Translational and rotational sum rules for atomic polar tensors: a model of CO₂

PROBLEM

An isolated molecule in no external field has nuclei of charge Z_A e at positions R_A and N electrons, so its total charge is Q = e(Σ_A Z_A − N), with e the elementary charge. The nuclei are clamped (Born–Oppenheimer approximation) and the electronic Hamiltonian is the nonrelativistic Coulomb one. The electrons are in a nondegenerate bound state whose dipole moment μ is a continuously differentiable function of the R_A. The atomic polar tensor of nucleus A is

P^A_da = ∂μ_a/∂R_Ad.

Its first index is the direction of the displacement and its second the component of the dipole. The indices a, b, c, d run over right-handed axes x, y, z and are summed when repeated; sums over nuclei are written out. The symbol δ_da is the Kronecker delta, I is the unit tensor, and ε_bcd is the Levi-Civita symbol with ε_xyz = 1. Dipoles point from negative to positive charge and are given in e Å, with 1 e Å = 4.80 D, so P^A comes in units of e. The generalized atomic polar tensor (GAPT) charge is γ_A = (1/3) Tr P^A.

Take a neutral model of CO₂ with oxygen nuclei 1 and 2 and carbon nucleus C. The bond vectors are v_i = R_i − R_C, with lengths r_i and directions u_i = v_i/r_i. The dipole is that of three point charges that vary with the bond lengths:

q_1 = q₀ + k(r_1 − L) + k′(r_2 − L),
q_2 = q₀ + k(r_2 − L) + k′(r_1 − L),
q_C = −q_1 − q_2,
μ = Σ_A q_A R_A = q_1 v_1 + q_2 v_2.

The parameters are assumed: L = 1.2 Å, q₀ = −0.3 e, k = −0.5 e/Å and k′ = 0.2 e/Å. The numerical results are those of this model.

Two geometries are considered, both with carbon at the origin. In the linear one the oxygens lie at (0, 0, L) and (0, 0, −L). In the distorted one they lie at r_1(sin θ, 0, cos θ) and r_2(sin θ, 0, −cos θ), with r_1 = 1.25 Å, r_2 = 1.15 Å and θ = 10°.

(a) Derive the translational and rotational sum rules, and find how they and the GAPT charges respond to a change of origin.
(b) Find the perpendicular tensor elements of a neutral model diatomic with an assumed bond length R = 1.1 Å and an assumed dipole μ = 0.5 D.
(c) Find the tensors and GAPT charges of linear CO₂. Does its zero dipole force the perpendicular elements to vanish?
(d) In the distorted geometry, obtain the out-of-plane elements from the dipole and the sum rules, and check the in-plane components of the rotational rule.

SOLUTION

Part (a)

On why the electrons follow. The derivative in P^A moves nuclei, so the response of the electrons has to be supplied by an argument. Move every nucleus to R′_A = U R_A + t, where U is an orthogonal matrix and t a constant vector. If the electron coordinates receive the same transformation, the kinetic energy operator and all distances between particles are unchanged. The transformed wavefunction is therefore an eigenfunction of the new Hamiltonian with the old energy. Because the level is nondegenerate, it is the new state up to a phase, and the electron number density obeys n′(Ur + t) = n(r).

The dipole is

μ = e Σ_A Z_A R_A − e ∫ r n(r) d³r.

Write this for the new geometry and substitute r′ = Ur + t, whose Jacobian has modulus 1. With ∫ n d³r = N, the terms containing t collect to Qt:

μ′ = Uμ + Qt.   (1)

Differentiating with respect to R′_A, with R_A = Uᵀ(R′_A − t), gives the transformation of the tensors:

P′^A = U P^A Uᵀ.   (2)

Both relations include reflections, since the sign of det U was not used.

On the translational rule. Put U = I. To first order in t, the chain rule gives the change of μ_a as Σ_A t_d P^A_da, while (1) gives Q t_a. These agree for every t, so

Σ_A P^A_da = Q δ_da.   (3)

On the order of indices in the rotational rule. Put t = 0 and rotate through a small right-handed angle φ about the coordinate axis b, with unit vector ê_b. Any vector V changes by φ ê_b × V, whose component d is φ ε_dbc V_c = φ ε_bcd V_c. Applied to the nuclear positions, this changes the dipole by

Δμ_a = φ Σ_A ε_bcd R_Ac P^A_da.

By (1) the dipole itself turns as a vector, so also Δμ_a = φ ε_bca μ_c. Equating the two,

Σ_A ε_bcd R_Ac P^A_da = ε_bca μ_c.   (4)

The position is crossed with the displacement index of P^A, and the dipole index stays free. Both sides have the unit e Å. No condition on the forces entered, so (3) and (4) hold at every geometry that meets the premises, in equilibrium or not.

On the origin. Moving the origin to the point s replaces R_A by R_A − s and μ by μ − Qs. The term Qs does not depend on the nuclear positions, so each P^A is independent of the origin, for an ion as well as for a neutral molecule. By (3), the left side of (4) changes by

−ε_bcd s_c Σ_A P^A_da = −Q ε_bca s_c,

and the right side changes by the same amount. Thus (4) holds for any origin, provided that positions and dipole refer to the same one.

On the GAPT charges. Each γ_A inherits the origin independence of P^A. By (2) it is also independent of the orientation of the molecule, because Tr(U P^A Uᵀ) = Tr P^A. The trace of (3) is 3Q, which gives

Σ_A γ_A = Q.   (5)

Part (b)

On what survives for a linear molecule. Place the nuclei on the z axis. The reflections x → −x and y → −y leave each nucleus in place, so (2) makes all off-diagonal elements zero and (1) makes μ_x = μ_y = 0. A quarter turn about z then gives P^A_xx = P^A_yy, written P^A_⊥. In (4), the choices (b, a) = (y, x) and (x, y) both yield

Σ_A z_A P^A_⊥ = μ_z,   (6)

and the other seven choices read 0 = 0. The parallel elements P^A_zz do not appear in (6).

On the sign of μ/R. Call the nuclei of the diatomic X and Y, with z_Y − z_X = R, and let μ be the dipole component from X toward Y. With Q = 0, rule (3) gives P^X = −P^Y. Then (6) becomes R P^Y_⊥ = μ, so

P^Y_⊥ = +μ/R,   P^X_⊥ = −μ/R.

The positive element belongs to the positive end of the dipole. For the data given,

P^Y_⊥ = (0.104 e Å)/(1.1 Å) = 0.0946 e.

A displacement of Y along the axis changes R, so P^Y_zz = dμ/dR and γ_Y = (1/3)(dμ/dR + 2μ/R). The GAPT charge thus needs the slope of the dipole function in addition to its value.

Part (c)

On a rule that adds nothing to symmetry. Inversion, U = −I, maps linear CO₂ onto itself with the oxygens exchanged. Equation (1) then gives μ = −μ, so the dipole is zero, and (2) gives P¹ = P². Rule (3) supplies the carbon tensor:

P¹ = P² = diag(p_⊥, p_⊥, p_∥),   P^C = −2 diag(p_⊥, p_⊥, p_∥).

Rule (6) now reads L p_⊥ − L p_⊥ = 0, which is true for any p_⊥. The two numbers p_⊥ and p_∥ have to come from the dipole function.

On differentiating the model. Under a rigid motion the charges keep their values and each v_i becomes U v_i, so the model obeys (1) with Q = 0, and hence both sum rules. For a displacement of oxygen 1, ∂r_1/∂R_1d = u_1d and ∂v_1a/∂R_1d = δ_da, while v_2 is fixed. Therefore

P¹_da = q_1 δ_da + u_1d (k v_1a + k′ v_2a),   (7)

and P² follows by exchanging the labels 1 and 2. The first term comes from carrying the charge q_1 along, and the second from the flow of charge between the atoms. Displacing carbon changes both bond vectors by the opposite amount, so P^C = −P¹ − P², in agreement with (3).

In the linear geometry v_1 = −v_2 = L ê_z and q_1 = q₀. Equation (7) gives

p_⊥ = q₀ = -0.30 e,
p_∥ = q₀ + (k − k′)L = -1.14 e.

The carbon elements are P^C_⊥ = 0.60 e and P^C_zz = 2.28 e. The GAPT charges are

γ_1 = γ_2 = q₀ + (k − k′)L/3 = -0.58 e,
γ_C = −2γ_1 = 1.16 e.

They sum to zero, as (5) requires. Each oxygen GAPT charge differs from the point charge q₀ by the flow term (k − k′)L/3 = -0.28 e. Since q₀ and k − k′ can be chosen freely, any pair p_⊥, p_∥ is compatible with the sum rules.

On why the diatomic result does not carry over. A diatomic has two displacements along x, and one translation and one rotation account for both. A linear triatomic has three. Listing them in the order (oxygen 1, carbon, oxygen 2), a unit displacement of oxygen 1 splits as

(1, 0, 0) = (1/3)(1, 1, 1) + (1/2)(1, 0, −1) + (1/6)(1, −2, 1).

The first term is a translation and produces no dipole because Q = 0. The second is a rotation and produces none because μ = 0. The third is a bend, which gives (1/6)(p_⊥ + 4p_⊥ + p_⊥) = p_⊥ per unit displacement. The whole perpendicular element of CO₂ therefore comes from bending, and a zero permanent dipole does not force it to vanish.

Part (d)

On the dipole of the distorted molecule. The oxygen coordinates are

x_1 = 0.2171 Å,   z_1 = 1.2310 Å,
x_2 = 0.1997 Å,   z_2 = -1.1325 Å.

The charges are q_1 = -0.335 e and q_2 = -0.265 e, so

μ_x = (q_1 r_1 + q_2 r_2) sin θ = -0.1256 e Å,
μ_z = (q_1 r_1 − q_2 r_2) cos θ = -0.1123 e Å.

On elements that need no derivative. The reflection y → −y leaves the nuclei in place, so by (2) the xy, yx, yz and zy elements vanish. Write w_A = P^A_yy. The yy component of (3), and (4) with (b, a) = (z, y) and (x, y), give

Σ_A w_A = 0,   Σ_A x_A w_A = μ_x,   Σ_A z_A w_A = μ_z.   (8)

These are the equations for three charges on the nuclei that reproduce the total charge and the dipole. For three nuclei that are not collinear they have a unique solution, here

w_1 = (μ_x/sin θ + μ_z/cos θ)/(2r_1) = -0.335 e,
w_2 = (μ_x/sin θ − μ_z/cos θ)/(2r_2) = -0.265 e,
w_C = −w_1 − w_2 = 0.600 e.

Equation (7) gives the same values, because u_iy = 0 leaves P^i_yy = q_i.

On the in-plane check. From (7), the remaining oxygen elements are

P¹_xx = -0.3469 e,   P¹_xz = -0.1462 e,
P¹_zx = -0.0675 e,   P¹_zz = -1.1642 e,

P²_xx = -0.2748 e,   P²_xz = 0.1411 e,
P²_zx = 0.0556 e,   P²_zz = -1.0651 e.

Carbon sits at the origin and drops out of (4). For rotation about y, the choices a = x and a = z give

Σ_A (z_A P^A_xx − x_A P^A_zx) = -0.1123 e Å = μ_z,
Σ_A (z_A P^A_xz − x_A P^A_zz) = 0.1256 e Å = −μ_x,

as the rule demands. The GAPT charges have become γ_1 = -0.615 e, γ_2 = -0.535 e and γ_C = 1.150 e, and their sum is still zero.

On transposing by mistake. These tensors are not symmetric. Equation (7) gives

P¹_zx − P¹_xz = k′r_2 sin 2θ,   P²_zx − P²_xz = −k′r_1 sin 2θ.

Using P^A_zx in place of P^A_xz in the second sum adds 2k′r_1 r_2 sin 2θ cos θ = 0.1937 e Å and produces 0.3193 e Å instead of −μ_x. The distorted geometry thus detects an exchange of the two indices, which the diagonal tensors of the linear geometry cannot do.

The plot below shows the five nonzero elements of P¹ from (7) against θ, with the bond lengths held at r_1 = 1.25 Å and r_2 = 1.15 Å. At θ = 0 the tensor is diagonal with P¹_xx = P¹_yy, and on bending P¹_yy stays at q_1 = -0.335 e while the in-plane elements change. The curves for P¹_xz and P¹_zx separate as soon as the molecule bends, and the gap k′r_2 sin 2θ between them is what makes the order of the indices matter.

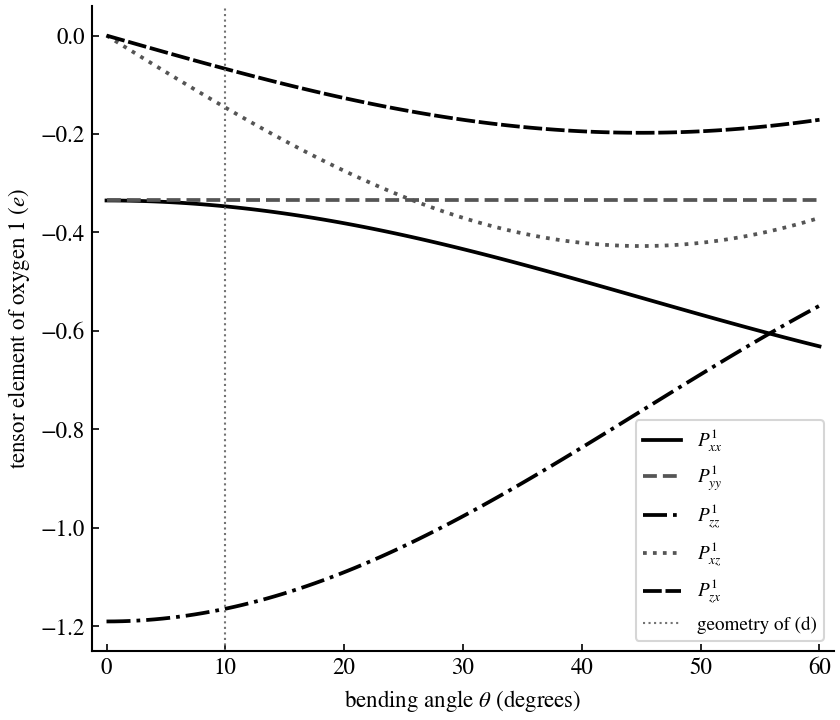

On straightening the molecule. Set r_1 = r_2 = L, and let h = L sin θ be the common x coordinate of the oxygens. Then μ_z = 0, and (8) gives w_1 = w_2 = μ_x/(2h). At θ = 10° this is

(-0.1250 e Å)/(2 × 0.2084 Å) = -0.30 e.

At θ = 0 the second equation of (8) collapses to 0 = 0 and no longer determines w_1. The tensors are continuous, however, so

p_⊥ = limit of μ_x/(2h) as h → 0.

In the model μ_x = 2q₀h, and the limit is q₀ = -0.30 e, the value found in (c). The perpendicular element of linear CO₂ is the finite ratio of a dipole and a lever arm that vanish together.